## Does the Debye–Waller factor really factor out of the DAFS signal?

In diffraction anomalous fine structure (DAFS), site $j$ scatters with a smooth amplitude plus $f_0''\tilde\chi_j$. Here $f_0''$ is the edge's smooth absorptive part and $\tilde\chi=\chi'+i\chi''$, with $\chi''$ the EXAFS and $\chi'$ its Kramers–Kronig partner. To first order in $\tilde\chi$, the kinematic intensity changes by

$$\frac{\Delta I}{I}=\frac{2f_0''}{|F_0|^2}\sum_j\mathrm{Re}\left[F_0^*\,e^{i\mathbf Q\cdot\mathbf r_j-M_j}\,\tilde\chi_j\right],$$

where $F_0$ is the smooth structure factor and $e^{-M_j}$ the Debye–Waller factor. Reflections with different weights then separate the sites linearly. But the vibrations behind $M_j$ also modulate the bond lengths behind $\tilde\chi_j$. Do copper 111 and 222 really see the same $\tilde\chi$?

## Answer

**Where the assumption enters.** The Bragg amplitude contains the thermal average $\langle e^{i\mathbf Q\cdot\mathbf u_0}\tilde\chi\rangle$, where $\mathbf u_0$ is the absorber's displacement. Your formula replaces it by $e^{-M}\langle\tilde\chi\rangle$, treating the two factors as uncorrelated. This makes the unknowns independent of $\mathbf Q$.

**Dropping it.** Assume harmonic vibrations, frozen during the scattering, a dipole K edge, and plane-wave single scattering of the photoelectron by nearest neighbours. Both beams have polarisation $\boldsymbol\epsilon$ normal to the scattering plane. With time dependence $e^{i\omega t}$ (so $f_0''>0$) and $\mathbf Q$ the outgoing minus the incoming wavevector,

$$\tilde\chi=-A\sum_n(\boldsymbol\epsilon\cdot\hat{\mathbf n})^2e^{-i(2kR+\varphi+2ks_n)},\qquad s_n=\hat{\mathbf n}\cdot(\mathbf u_n-\mathbf u_0).$$

Here $k$ is the photoelectron wavenumber, $R$ the bond length, $\hat{\mathbf n}$ the direction to neighbour $n$, and $A$ and $\varphi$ the path's amplitude and phase shift. Displacements are kept to linear order in the phase and dropped in the prefactor.

For Gaussian $X$ of zero mean, $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. With $M=\langle(\mathbf Q\cdot\mathbf u_0)^2\rangle/2$ and $\sigma^2=\langle s_n^2\rangle$,

$$\langle e^{i\mathbf Q\cdot\mathbf u_0-2iks_n}\rangle=e^{-M}\,e^{-2k^2\sigma^2}\,e^{2k\langle(\mathbf Q\cdot\mathbf u_0)s_n\rangle}.$$

The last factor is the one your formula omits.

In an fcc lattice, inversion through the bond midpoint reverses $\mathbf u_n+\mathbf u_0$ and preserves $\mathbf u_n-\mathbf u_0$, so these are uncorrelated. The bond is also a twofold axis, so transverse displacements are uncorrelated with $s_n$. Hence $\langle\mathbf u_0s_n\rangle=-\tfrac12\sigma^2\hat{\mathbf n}$, and the omitted factor is $e^{-k\sigma^2\mathbf Q\cdot\hat{\mathbf n}}$. Opposite neighbours combine into a hyperbolic cosine, cancelling the linear term.

For reflection $hhh$, six neighbours have $\mathbf Q\cdot\hat{\mathbf n}=0$, and their weights $(\boldsymbol\epsilon\cdot\hat{\mathbf n})^2$ sum to 3. The other six have $\mathbf Q\cdot\hat{\mathbf n}=\pm2\pi h/R$ and total weight 1. The first-shell $\tilde\chi$ is therefore multiplied by

$$\boxed{G_h=\frac34+\frac14\cosh x=1+\frac{x^2}{8}+O(x^4),\qquad x=\frac{2\pi hk\sigma^2}{R}.}$$

Since $G_h$ is real, it changes the amplitude of the oscillations and leaves their phase alone. At leading order, the correction for 222 is four times that for 111.

**Size.** Model copper as a Debye solid with an assumed lattice constant $a$ = 3.6 Å, so that $R=a/\sqrt2$. Its three branches share one sound speed and the cutoff $q_D=(24\pi^2)^{1/3}/a$. Weighting each mode's mean-square displacement by $2(1-\cos\mathbf q\cdot\mathbf R)$, with $\mathbf R=R\hat{\mathbf n}$, and averaging over directions gives

$$\sigma^2=\frac{3\hbar^2}{mk_B\Theta}\int_0^1y\coth\frac{y\Theta}{2T}\left[1-\frac{\sin(q_DRy)}{q_DRy}\right]dy.$$

Take the atomic mass $m$ = 63.546 amu and the Debye temperature $\Theta$ = 343 K (compiled value, Wikipedia). At $T$ = 300 K the model gives $\sigma^2$ = 0.00760 Å², and:

| $k$ (Å⁻¹) | $G_1-1$, 111 (%) | $G_2-1$, 222 (%) |
|---|---|---|
| 5 | 0.11 | 0.44 |
| 10 | 0.44 | 1.8 |
| 15 | 1.0 | 4.1 |

All fcc sites are equivalent, so your formula predicts the same $\tilde\chi$ from both reflections. In the model, the first-shell amplitude extracted from 222 exceeds that from 111 by 1.3% at $k$ = 10 Å⁻¹, without any inequivalent sites.

The photoelectron wavenumber $k$ sets how far the two reflections disagree, as the plot of $G_h-1$ at $T$ = 300 K and $\sigma^2$ = 0.00760 Å² shows; your formula would put both curves at zero. Both grow almost quadratically with $k$, the correction for 222 staying about four times that for 111. Even for 222, the leading term $x^2/8$ falls only slightly below the full result at $k$ = 15 Å⁻¹.

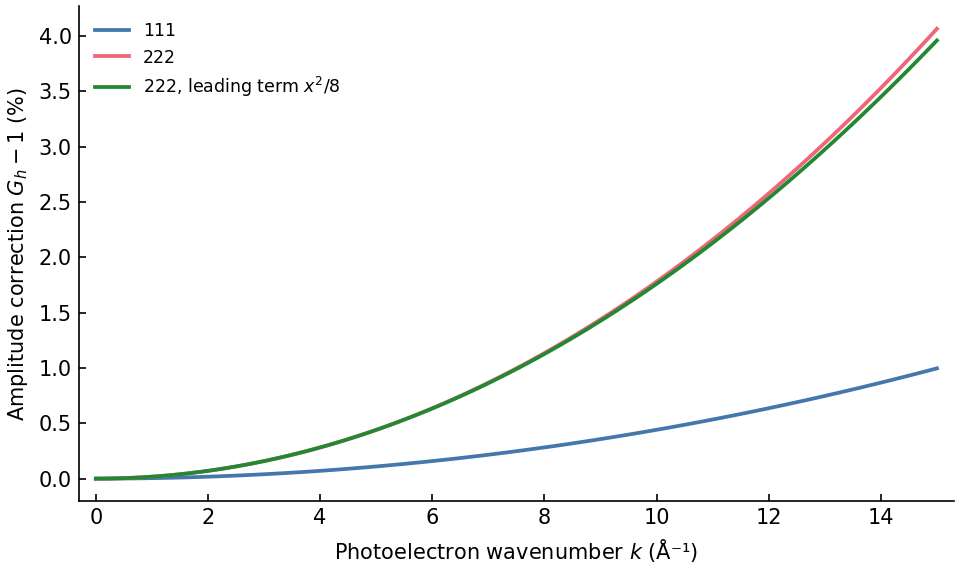

